Apparent volatility enthalpy of a dimerising halide

A halide that evaporates both as the monomer MXₙ and as the dimer M₂X₂ₙ puts one metal atom into the gas with each monomer and two with each dimer. We derive the temperature coefficient of the resulting metal content, express it as an enthalpy, and relate that enthalpy to the heat absorbed in evaporation.

1. Premises and conventions

(a) The halide forms one pure condensed phase of composition MXₙ, and this phase is present at every temperature considered. Its chemical potential μ_L(T, P) and its enthalpy h_L(T, P) refer to one mole of formula units MXₙ, whatever the molecular structure of the phase.

(b) The gas is an ideal mixture of the monomer, the dimer and an inert carrier that does not dissolve in the condensed phase. No other gaseous species contains the metal.

(c) The gas and the condensed phase are in thermal, mechanical and chemical equilibrium across a flat interface.

(d) The total pressure P is held fixed as the temperature T changes. The partial pressures p₁ of the monomer and p₂ of the dimer satisfy p₁ + p₂ < P, and the carrier supplies the remainder.

The subscripts 1 and 2 denote monomer and dimer throughout, and a molar quantity of either gas refers to one mole of its own molecules. R is the gas constant and p° is a fixed standard pressure. All temperature derivatives are taken at fixed P with the two phases kept in equilibrium.

For any positive quantity Z(T), define its slope enthalpy as −R d ln Z/d(1/T). With the abbreviation u = 1/(RT), this has three equivalent forms:

−R d ln Z/d(1/T) = −d ln Z/du = RT² d ln Z/dT.   (1)

Multiplying Z by a constant adds a constant to ln Z and leaves (1) unchanged. The unit in which Z is expressed therefore does not affect its slope enthalpy.

2. The two partial pressures

The vapour is formed by the reactions

MXₙ(condensed) → MXₙ(g),

2 MXₙ(condensed) → M₂X₂ₙ(g).

If dn₁ moles of monomer and dn₂ moles of dimer enter the gas, conservation of the metal requires the condensed phase to lose dn₁ + 2dn₂ moles of formula units. At fixed T and P the Gibbs energy of the whole system changes by

dG = (μ₁ − μ_L) dn₁ + (μ₂ − 2μ_L) dn₂.

The two changes are independent and can have either sign. At equilibrium G is a minimum, so both coefficients vanish:

μ₁ = μ_L,   μ₂ = 2μ_L.   (2)

By premise (b), each gaseous species has the chemical potential μᵢ = μᵢ°(T) + RT ln(pᵢ/p°), where μᵢ° belongs to the pure ideal gas at p°. Inserting this into (2) and solving for the pressures gives

pᵢ = p° exp(−Gᵢ/RT),   with G₁ = μ₁° − μ_L and G₂ = μ₂° − 2μ_L.   (3)

The Gibbs–Helmholtz relation states that, for a pure phase at fixed pressure, the derivative of μ/T with respect to 1/T is the molar enthalpy. It applies to each gas at p° and, by premise (d), to the condensed phase at P. Let h₁ and h₂ be the molar enthalpies of the two gases, which for ideal gases do not depend on pressure. Then

d(G₁/T)/d(1/T) = h₁ − h_L ≡ H₁,

d(G₂/T)/d(1/T) = h₂ − 2h_L ≡ H₂.   (4)

H₁ is the vaporisation enthalpy per mole of monomer. H₂ is the vaporisation enthalpy per mole of dimer, and so it refers to the removal of two moles of formula units from the condensed phase. Equation (3) gives −R ln(pᵢ/p°) = Gᵢ/T, and differentiation with (4) gives

−R d ln pᵢ/d(1/T) = Hᵢ,   or equivalently dpᵢ/du = −Hᵢpᵢ.   (5)

No assumption of constant H₁ or H₂ has entered: both are the values at the temperature in question.

The conditions (2) also imply μ₂ = 2μ₁, which is the condition of equilibrium for the dissociation M₂X₂ₙ(g) → 2 MXₙ(g). From (3) and (4), its equilibrium constant and its enthalpy per mole of dimer are

K = p₁²/(p₂p°) = exp[−(2G₁ − G₂)/RT],

H_d = 2h₁ − h₂ = 2H₁ − H₂.   (6)

The properties of the condensed phase cancel in both expressions. Any two of the enthalpies H₁, H₂ and H_d fix the third.

3. Metal content and apparent enthalpy

A gas volume V contains p₁V/(RT) moles of monomer and p₂V/(RT) moles of dimer. Counting one metal atom in the first and two in the second, the amount of metal is

n_M = (p₁ + 2p₂)V/(RT) = sV/(RT),   where s ≡ p₁ + 2p₂.   (7)

At a given temperature and volume the metal content is thus proportional to s. We call s the monomer-equivalent pressure, because it is the pressure that the same amount of halide would exert at the same T and V if every dimer were split. The fractions of the gaseous metal carried by monomers and by dimers are

w₁ = p₁/s,   w₂ = 2p₂/s,   w₁ + w₂ = 1.   (8)

The apparent volatility enthalpy H_app is defined as the slope enthalpy of s. Differentiating s term by term with (5) gives

ds/du = dp₁/du + 2 dp₂/du = −(p₁H₁ + 2p₂H₂).

Division by −s and use of (1) yield the result:

H_app ≡ −R d ln(p₁ + 2p₂)/d(1/T) = (p₁H₁ + 2p₂H₂)/(p₁ + 2p₂).   (9)

It holds under premises (a) to (d). In terms of the fractions (8) it reads

H_app = w₁H₁ + w₂H₂.   (10)

The weights are positive and sum to one, so H_app lies between H₁ and H₂. It tends to H₁ as p₂/p₁ → 0 and to H₂ as p₁/p₂ → 0. The factor 2 that counts the metal atoms of the dimer enters the weight w₂, but it does not divide H₂, because 2p₂ and p₂ have the same slope enthalpy.

Eliminating H₁ by means of (6) gives a form in terms of the dimer and its dissociation:

H_app = H₂ + w₁(H₁ − H₂) = H₂ + w₁(H_d − H₂)/2.   (11)

4. Variation with temperature

The weights in (10) depend on temperature. Since ln w₁ = ln p₁ − ln s, equations (5) and (9) give

RT² d ln w₁/dT = H₁ − H_app = w₂(H₁ − H₂),

and therefore

dw₁/dT = −dw₂/dT = w₁w₂(H₁ − H₂)/(RT²).   (12)

Heating the saturated vapour shifts the metal towards the species with the larger vaporisation enthalpy per mole of molecules. By (6), H₁ − H₂ = (H_d − H₂)/2, so the monomer share rises with temperature if H_d > H₂ and falls if H_d < H₂. A positive dissociation enthalpy is thus not sufficient to make the saturated vapour richer in monomer on heating.

Let ΔC₁ = dH₁/dT and ΔC₂ = dH₂/dT be the changes in isobaric heat capacity for the two vaporisation reactions. Differentiating (10) and inserting (12) gives

dH_app/dT = w₁ΔC₁ + w₂ΔC₂ + w₁w₂(H₁ − H₂)²/(RT²).   (13)

The last term comes from the change of composition and is not negative.

For the rest of this section, add the premise that H₁ and H₂ are constant. Equation (5) then integrates from a reference temperature T₀ to

pᵢ(T) = pᵢ(T₀) exp(−HᵢΔu),   Δu = 1/(RT) − 1/(RT₀).   (14)

The heat-capacity terms in (13) vanish. With dT/du = −RT² and d ln s/du = −H_app, the remaining term gives

d² ln s/du² = w₁w₂(H₁ − H₂)².   (15)

Hence ln s is a convex function of 1/T, and it is strictly convex if H₁ ≠ H₂, although ln p₁ and ln p₂ are each linear in 1/T.

Consider the extrapolation from T₀ with a single enthalpy,

s_lin(T) = s(T₀) exp[−H_app(T₀)Δu].   (16)

Its logarithm is the tangent to ln s at T₀. By Taylor's theorem, ln(s/s_lin) equals (Δu)²/2 times the second derivative (15) at some intermediate temperature. Because w₁w₂ = w₁(1 − w₁) is at most 1/4,

0 ≤ ln(s/s_lin) ≤ (H₁ − H₂)²(Δu)²/8.   (17)

With constant H₁ and H₂, the extrapolation (16) is therefore a lower bound on s, and (17) limits its error.

5. Relation to the heat of evaporation and to other slopes

Let fresh carrier at T and P be added to the system and become saturated. The partial pressures stay the same, so monomer and dimer enter the gas in the ratio dn₁ : dn₂ = p₁ : p₂. At fixed pressure the heat absorbed equals the enthalpy change, and ideal gases have no enthalpy of mixing. The heat is therefore H₁dn₁ + H₂dn₂ for dn₁ + 2dn₂ moles of metal evaporated. The heat per mole of metal is

q = (p₁H₁ + p₂H₂)/(p₁ + 2p₂) = w₁H₁ + w₂H₂/2.   (18)

Comparison with (10) gives

H_app − q = w₂H₂/2,   2q − H_app = w₁H₁.   (19)

If H₁ and H₂ are positive, both differences are positive, and q < H_app < 2q. The ratio H_app/q tends to 1 for a vapour of monomers and to 2 for a vapour of dimers.

The total halide pressure p₁ + p₂ counts molecules instead of metal atoms. By (5), its slope enthalpy is

H_p = (p₁H₁ + p₂H₂)/(p₁ + p₂) = q(p₁ + 2p₂)/(p₁ + p₂).   (20)

It is the heat absorbed per mole of gas molecules formed, and it weights H₁ and H₂ by mole fractions within the halide vapour.

The metal concentration follows from (7) as c = n_M/V = su. Since ln c = ln s + ln u, its slope enthalpy is

H_c = H_app − 1/u = H_app − RT.   (21)

Finally, the carrier has the partial pressure P − p₁ − p₂, so the amount of metal per mole of carrier is

Y = (p₁ + 2p₂)/(P − p₁ − p₂).   (22)

By (5), the derivative of the denominator with respect to u is p₁H₁ + p₂H₂, which equals sq by (18). The slope enthalpy of Y is therefore

H_Y = H_app + (p₁H₁ + p₂H₂)/(P − p₁ − p₂) = H_app + Yq.   (23)

The added term Yq is the heat needed to saturate one mole of carrier, and it vanishes in the dilute limit (p₁ + p₂)/P → 0. Equations (21) and (23) convert a slope of metal content per unit volume, or per mole of carrier, into H_app.

6. Numerical illustration: a model of liquid GaCl₃

Take a model of liquid GaCl₃ in equilibrium with GaCl₃ and Ga₂Cl₆ vapour, with nitrogen as the carrier at a total pressure of 100 kPa. At T₀ = 400 K, assume the partial pressures p₁ = 0.2 kPa and p₂ = 10 kPa. Assume also the constant enthalpies H₁ = 70 kJ/mol and H₂ = 45 kJ/mol, and take the liquid to be the condensed phase from 360 K to 440 K. These parameters are assumed round values, so the results belong to the model and are not measured properties of gallium trichloride.

Equation (6) gives H_d = 95 kJ/mol. This exceeds H₂, so by (12) the monomer share rises with temperature. Equations (14), (8), (9) and (18) give the following values.

T (K) | p₁ (kPa) | p₂ (kPa) | s (kPa) | w₁ (%) | H_app (kJ/mol) | q (kJ/mol)
360 | 0.0193 | 2.22 | 4.47 | 0.43 | 45.11 | 22.71
400 | 0.200 | 10.0 | 20.2 | 0.99 | 45.25 | 22.97
440 | 1.36 | 34.2 | 69.8 | 1.94 | 45.49 | 23.42

The sum p₁ + p₂ stays below P over this range, as premise (d) requires. At T₀ the dimer carries 99.0 % of the gaseous gallium, and H_app exceeds H₂ by 0.25 kJ/mol. It is 1.97 times the heat absorbed per mole of gallium evaporated.

The enthalpies H_app and q from (9) and (18) are plotted against the ratio p₁/p₂, with H₁ = 70 kJ/mol and H₂ = 45 kJ/mol held fixed. As the vapour changes from dimers to monomers, H_app rises from H₂ towards H₁, whereas q starts from H₂/2 = 22.5 kJ/mol and approaches the same upper limit. The model at T₀, with p₁/p₂ = 0.02, lies near the dimer limit, where H_app is almost twice q.

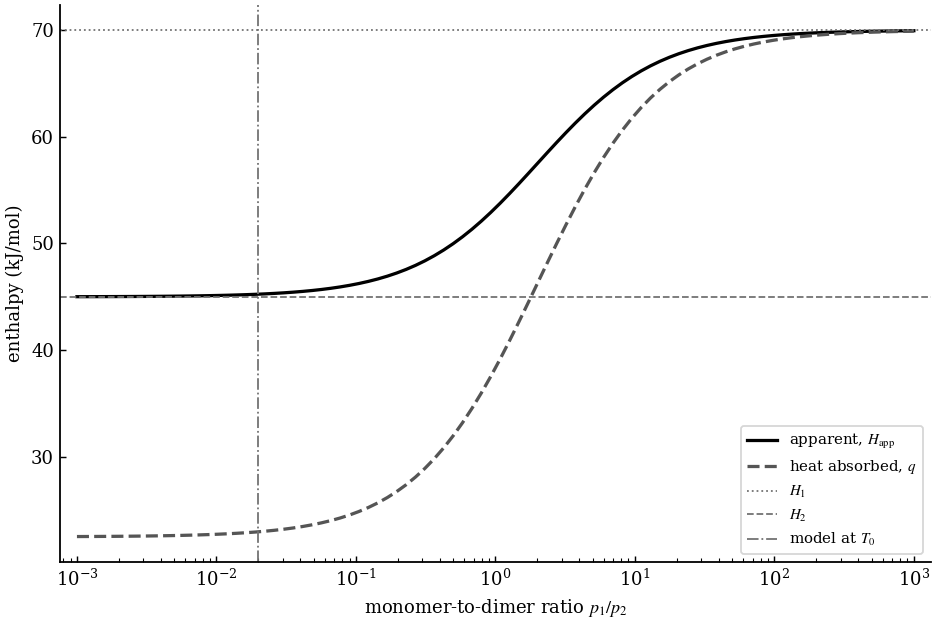

At the same temperature the gas holds 6.07 mol of gallium per cubic metre, or Y = 0.225 mol per mole of nitrogen. Equations (20), (21) and (23) give H_p = 45.49 kJ/mol, H_c = 41.92 kJ/mol and H_Y = 50.41 kJ/mol.

Now let gas saturated at T₀ cool at fixed P to 360 K in an exhaust line and reach equilibrium with the liquid that separates. The extrapolation (16) gives s_lin = 4.45 kPa, which is 0.26 % below the tabulated s, in the direction required by (17). Putting q in place of H_app in (16) would give 9.38 kPa, too large by a factor of 2.10. By (22), the gas at the lower temperature retains 0.0457 mol of gallium per mole of nitrogen. The amount of nitrogen is conserved, so the fraction of the gallium that condenses in the model line is 1 − Y(T)/Y(T₀) = 79.7 %.